# The missing outlet: steady coagulation in a silane burn box

**1. At the statement: what is counted and what is premised.**

Silane is oxidized in a well-stirred box, $\mathrm{SiH_4+2\,O_2\to SiO_2+2\,H_2O}$, and each $\mathrm{SiO_2}$ unit counts as one monomer. Let $n_k$ be the number concentration of clusters of $k$ monomers, and let $N=\sum_{k\ge1}n_k$, monomers included. There are four premises.

- Monomers appear uniformly at a constant rate $J$ per unit volume. The box holds no clusters at $t=0$, and the incoming gas carries none.
- Clusters collide in uncorrelated pairs and stick. They neither break up nor deposit on the walls.
- The kernel $K$ is the same for all pairs. By convention, unlike sizes merge at the rate $Kn_in_j$ per unit volume and like sizes at the rate $Kn_i^2/2$.
- Nothing leaves the box.

They give the total concentration and, for $k\gg1$, the tail of the steady spectrum:

$$N(t)=\sqrt{\frac{2J}{K}}\,\tanh\!\left(t\sqrt{\frac{JK}{2}}\right),\qquad n_k\simeq\sqrt{\frac{2J}{K}}\;\frac{k^{-3/2}}{2\sqrt\pi}.\tag{1}$$

These comments derive (1), drop the fourth premise and keep the other three.

**2. At the rate equation: where the fourth premise enters.**

Let the box have volume $V$ and a volumetric outflow $Q$, taken at the temperature and pressure inside. Because the box is well stirred, the outgoing gas has the composition of the contents. Each cluster, whatever its size, then leaves with probability $1/\tau$ per unit time, where $\tau=V/Q$ is the residence time. The Smoluchowski equation reads

$$\frac{dn_k}{dt}=J\delta_{k1}+\frac K2\sum_{i+j=k}n_in_j-KNn_k-\frac{n_k}{\tau}.\tag{2}$$

The sum runs over ordered pairs, and the factor $1/2$ removes the double counting. The fourth premise is the deletion of the last term.

Multiply (2) by a weight $f_k$ and sum over $k$. A merger creates one cluster of size $i+j$ and destroys one each of sizes $i$ and $j$, so

$$\frac{d}{dt}\sum_kf_kn_k=Jf_1+\frac K2\sum_{i,j}\left(f_{i+j}-f_i-f_j\right)n_in_j-\frac1\tau\sum_kf_kn_k.\tag{3}$$

The weights $1$, $z^k$, $k$ and $k^2$ supply the balances needed below.

**3. At the hyperbolic tangent: the parameter that was set to zero.**

The weight $f_k=1$ gives

$$\frac{dN}{dt}=J-\frac K2N^2-\frac N\tau .$$

Define a concentration, a coagulation time and a pure number:

$$N_0=\sqrt{\frac{2J}{K}},\qquad t_c=\sqrt{\frac{2}{JK}},\qquad \varepsilon=\frac{1}{KN_0\tau}=\frac{t_c}{2\tau}=\frac{1}{\tau\sqrt{2JK}}.\tag{4}$$

Thus $\varepsilon$ is the rate at which a cluster leaves, divided by the rate at which it collides when the total concentration is $N_0$. With $\nu=N/N_0$, $x=t/t_c$ and the identity $N_0/t_c=J$, the balance becomes

$$\frac{d\nu}{dx}=1-\nu^2-2\varepsilon\nu,\qquad \nu(0)=0.\tag{5}$$

The closed box is the case $\varepsilon=0$. Its solution is $\nu=\tanh x$, the first half of (1).

**4. At the exponent: where $-3/2$ comes from.**

Take $f_k=z^k$ with $0\le z\le1$, and define the generating function $g(z)=\sum_kn_kz^k/N_0$. In the steady state, with $\nu_\infty$ the steady value of $\nu$, equation (3) divided by $J=KN_0^2/2$ becomes

$$g^2-2(\nu_\infty+\varepsilon)\,g+z=0.\tag{6}$$

For the closed box $\varepsilon=0$ and $\nu_\infty=1$. There are no clusters of size zero, so the root with $g(0)=0$ is required, which is $g=1-\sqrt{1-z}$. Its binomial series gives the closed-box spectrum, marked by a superscript zero:

$$n_k^{0}=N_0c_k,\qquad c_k=\frac{\Gamma(k-\frac12)}{2\sqrt\pi\,k!}=\frac{k^{-3/2}}{2\sqrt\pi}\left[1+\frac{3}{8k}+O(k^{-2})\right].\tag{7}$$

The last form follows from Stirling's series and is the second half of (1). The power law comes from the square-root branch point at $z=1$.

**5. At the word "steady": the mass does not settle in a closed box.**

In (2), the gain of size $k$ depends on the source and on smaller sizes, and the loss rate per cluster, $KN+1/\tau$, tends to a positive constant. Hence $n_1$ converges, then $n_2$, and by induction every fixed size. This is the meaning of "steady" in (1).

Now measure mass in monomer units, $M=\sum_kkn_k$, and let $M_2=\sum_kk^2n_k$. The weights $k$ and $k^2$ give

$$\frac{dM}{dt}=J-\frac M\tau,\qquad \frac{dM_2}{dt}=J+KM^2-\frac{M_2}{\tau}.\tag{8}$$

Coagulation drops out of the first equation because a merger conserves mass. In the closed box $M=Jt$ grows without bound. Correspondingly, the mass of spectrum (7) diverges like $\sum_kk^{-1/2}$: each size settles while the supplied mass moves on to larger sizes.

With an outlet, $M=J\tau\,(1-e^{-t/\tau})$, which tends to $J\tau$. The deleted term is the sole sink in the mass balance, so in the steady state it carries away the whole supply, however small $\varepsilon$ is.

**6. At $N(t)$, with the outlet restored: a first-order correction.**

Put $s=\sqrt{1+\varepsilon^2}$. Completing the square turns (5) into

$$\frac{d(\nu+\varepsilon)}{dx}=s^2-(\nu+\varepsilon)^2 .$$

The solution that starts from $\nu=0$ is $\nu+\varepsilon=s\tanh\left[sx+\operatorname{artanh}(\varepsilon/s)\right]$. The addition theorem for the hyperbolic tangent reduces it to

$$\nu=\frac{\tanh sx}{s+\varepsilon\tanh sx}=\tanh x-\varepsilon\tanh^2x+O(\varepsilon^2).\tag{9}$$

At long times,

$$\nu_\infty=s-\varepsilon=1-\varepsilon+\frac{\varepsilon^2}{2}+O(\varepsilon^4).\tag{10}$$

The first correction to the steady total is therefore $-\varepsilon N_0=-1/(K\tau)$, independent of the production rate. For small $\varepsilon$ the number settles on the time $t_c$, while the mass settles on the longer time $\tau=t_c/(2\varepsilon)$. A constant $N$ therefore does not imply that the whole spectrum has settled.

**7. At the spectrum, with the outlet restored: a second-order correction.**

By (10), the coefficient $\nu_\infty+\varepsilon$ in (6) equals $s$. The root with $g(0)=0$ is now

$$g=s-\sqrt{s^2-z}=s\left(1-\sqrt{1-z/s^2}\right).$$

The branch point has moved from $z=1$ to $z=1+\varepsilon^2$. The same binomial series gives, for every $k$ and every $\varepsilon>0$,

$$\frac{n_k}{n_k^{0}}=(1+\varepsilon^2)^{-(k-1/2)}=\exp\!\left(-\frac{k-\frac12}{k_c}\right),\qquad k_c=\frac{1}{\ln(1+\varepsilon^2)}.\tag{11}$$

The power law acquires an exponential cutoff, at $k_c\simeq\varepsilon^{-2}=2JK\tau^2$ for small $\varepsilon$. At fixed $k$ the first correction is

$$\frac{n_k}{n_k^{0}}=1-\left(k-\tfrac12\right)\varepsilon^2+O(k^2\varepsilon^4).\tag{12}$$

No term of first order appears, because two changes cancel in the loss rate of a cluster. The outlet adds $1/\tau$. It also lowers the concentration of collision partners by $1/(K\tau)$ at first order, which takes $1/\tau$ off the collision rate. The total loss rate is

$$KN+\frac1\tau=KN_0\,s ,$$

which differs from $KN_0$ at second order.

The exponent in (11) can be read from (2). Each steady concentration is a gain divided by this loss rate, so each stage of assembly brings a factor $1/s$. A cluster of size $k$ is built from $k$ monomers in $k-1$ mergers. That makes $2k-1$ factors, and $s^{-(2k-1)}$ is the ratio (11).

**8. At the two orders: how corrections in $\varepsilon^2$ add up to $\varepsilon$.**

The total is the sum of the $n_k$, yet (10) changes at first order and (12) at second. Summing (12) term by term would give the coefficient $\sum_k(k-\frac12)c_k$, which diverges. Expansion (12) requires $k\varepsilon^2\ll1$, and the sum includes sizes that violate this condition.

Keep (11) whole and introduce $u=\varepsilon^2k$. As $\varepsilon\to0$ at fixed $u$, the ratio (11) tends to $e^{-u}$, and the sum becomes an integral with step $\varepsilon^2$:

$$1-\nu_\infty=\sum_kc_k\left[1-s^{-(2k-1)}\right]\simeq\frac{\varepsilon}{2\sqrt\pi}\int_0^\infty\frac{1-e^{-u}}{u^{3/2}}\,du=\varepsilon .$$

Integration by parts turns the integral into $2\int_0^\infty u^{-1/2}e^{-u}\,du=2\sqrt\pi$. The result agrees with (10) and locates the missing clusters. Sizes of order $k_c$ and above make up a fraction of order $\varepsilon$ of the closed-box population, and the outlet reduces their concentrations by a fraction of order one.

**9. At the tail: which sizes carry the powder out.**

Differentiating $g$ at $z=1$ gives $g'(1)=1/(2\varepsilon)$ and $g''(1)=1/(4\varepsilon^3)$. The first yields $M=N_0/(2\varepsilon)=J\tau$. Together they yield the mass-weighted mean size

$$k_w=\frac{M_2}{M}=1+\frac{g''(1)}{g'(1)}=1+\frac{1}{2\varepsilon^2}=1+JK\tau^2 .$$

Both agree with the steady solutions of (8). For small $\varepsilon$, the mean $k_w$ is half the cutoff size.

The share of the outgoing mass in size $k$ is $kn_k/(J\tau)=2\varepsilon kc_ks^{-(2k-1)}$. In the limit used in comment 8 this becomes $e^{-u}\,du/\sqrt{\pi u}$. The share in clusters larger than $k$ is therefore

$$\Phi(k)\simeq\int_{\varepsilon^2k}^\infty\frac{e^{-u}}{\sqrt{\pi u}}\,du=\operatorname{erfc}\!\left(\varepsilon\sqrt k\right).\tag{13}$$

Let $k_*$ be the size at which the outlet lowers the concentration by one tenth. From (11), $k_*=\frac12+k_c\ln(10/9)$. As $\varepsilon\to0$, the share $\Phi(k_*)$ tends to $\operatorname{erfc}\sqrt{\ln(10/9)}$, which is 64.6 %. This limit contains none of $J$, $K$ and $\tau$. A smaller $\varepsilon$ widens the range of the power law, but the mass moves to larger sizes in step with the cutoff, and more than half of it still leaves at sizes where the correction exceeds one tenth.

**10. At the burn box: the size of the correction.**

Take a box of volume 0.01 m³ at 1000 K and 100 kPa, with an outflow of 0.02 m³/s, so that $\tau$ is 0.50 s. Let $y$, the number of silane molecules fed per molecule of outgoing gas, be 0.001. For complete oxidation and an ideal gas at pressure $p$ and temperature $T$, with $k_B$ the Boltzmann constant,

$$J=\frac{yp}{k_BT\tau},\qquad \varepsilon^2=\frac{k_BT}{2ypK\tau}.\tag{14}$$

The model has two assumed parameters: a kernel $K$ of 1 × 10⁻¹⁵ m³/s and a volume $v_1$ per monomer of 0.05 nm³. The latter labels each size by the diameter of a sphere of equal volume, $d=(6kv_1/\pi)^{1/3}$. The results that rest on these parameters are the model's.

The production rate is 1.45 × 10²² m⁻³ s⁻¹. Equation (4) gives 5.38 × 10¹⁸ m⁻³ for $N_0$, 0.372 ms for $t_c$ and 3.72 × 10⁻⁴ for $\varepsilon$. The outlet lowers the steady total by 0.0372 %. It lowers the monomer concentration by the fraction $1-1/s$, which is 6.90 × 10⁻⁸.

The cutoff $k_c$ lies at 7.24 × 10⁶ monomers, a diameter of 88.4 nm. The reduction reaches one tenth at 41.8 nm, and by (13) half of the mass leaves in clusters larger than 54.0 nm. The table follows the correction along the tail, using (11) for the ratio and (13) for the mass share.

| Diameter (nm) | Size $k$ | $n_k/n_k^0$ | Mass share $\Phi$ in larger clusters |
|---|---|---|---|
| 10 | 1.05 × 10⁴ | 0.9986 | 0.957 |
| 50 | 1.31 × 10⁶ | 0.835 | 0.548 |
| 100 | 1.05 × 10⁷ | 0.236 | 0.0890 |
| 200 | 8.38 × 10⁷ | 9.48 × 10⁻⁶ | 1.51 × 10⁻⁶ |

In this box the closed-box formula gives the total number to better than one part in a thousand, while it overstates the concentration at 100 nm by a factor of 4.25.

**11. At the operating conditions: a leaner feed and more dilution.**

Solving (10) for $\varepsilon$ gives $\varepsilon=(1-\nu_\infty^2)/(2\nu_\infty)$. With (14), the correction to the total reaches one percent in this box when $y$ falls to 1.37 × 10⁻⁶.

Alternatively, keep the silane feed, $V$, $T$, $p$ and $K$ fixed, and raise $Q$ with diluent. Then $J$ is unchanged, and so is everything in (1). With the outlet included, $\varepsilon$ grows in proportion to $Q$, and for small $\varepsilon$ the cutoff diameter falls as $Q^{-2/3}$. A tenfold flow leaves the total 0.371 % below $N_0$, but it moves the cutoff from 88.4 nm to 19.1 nm and divides the mass concentration by ten.

The mass share $\Phi$ of (13) falls well ahead of the ratio $n_k/n_k^0$ of (11) when both are plotted against diameter, with $J$, $K$ and $v_1$ held at the values of comment 10. At the original outflow $Q$ of 0.02 m³/s the ratio is still nine tenths at 41.8 nm, where only 64.6 % of the outgoing mass remains in larger clusters. The tenfold flow moves both curves to diameters smaller by a factor of 4.64 and leaves their shapes on the logarithmic axis practically unchanged, so the same share of the mass leaves at sizes where the correction exceeds one tenth.

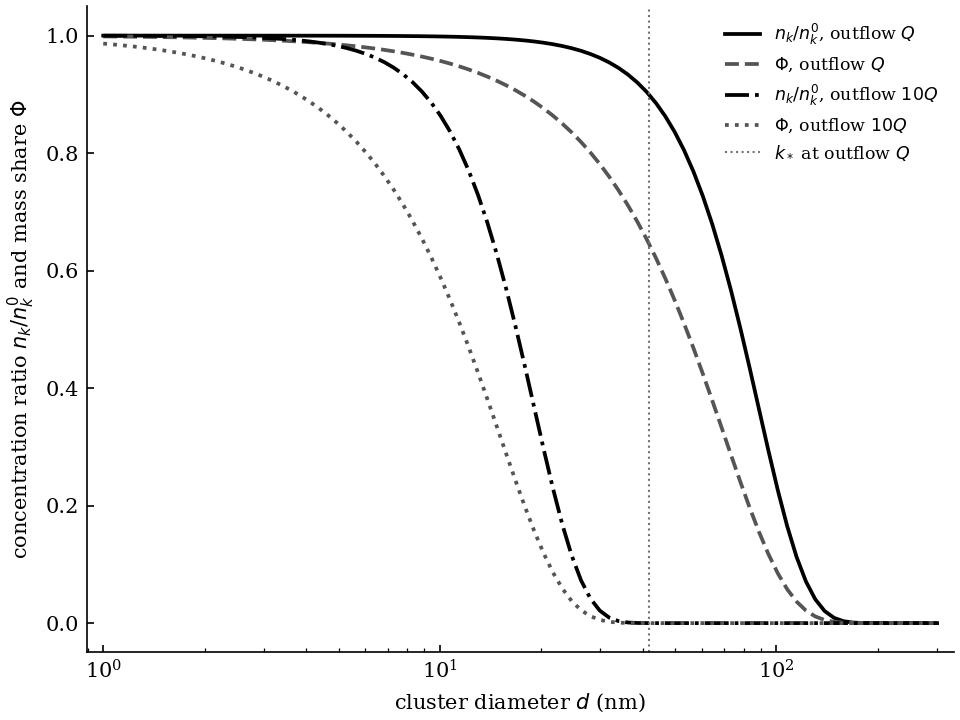

Under the three retained premises, the formula for $N(t)$ in (1) thus requires $\tau\gg t_c$, and the $k^{-3/2}$ tail requires in addition $1\ll k\ll2JK\tau^2$.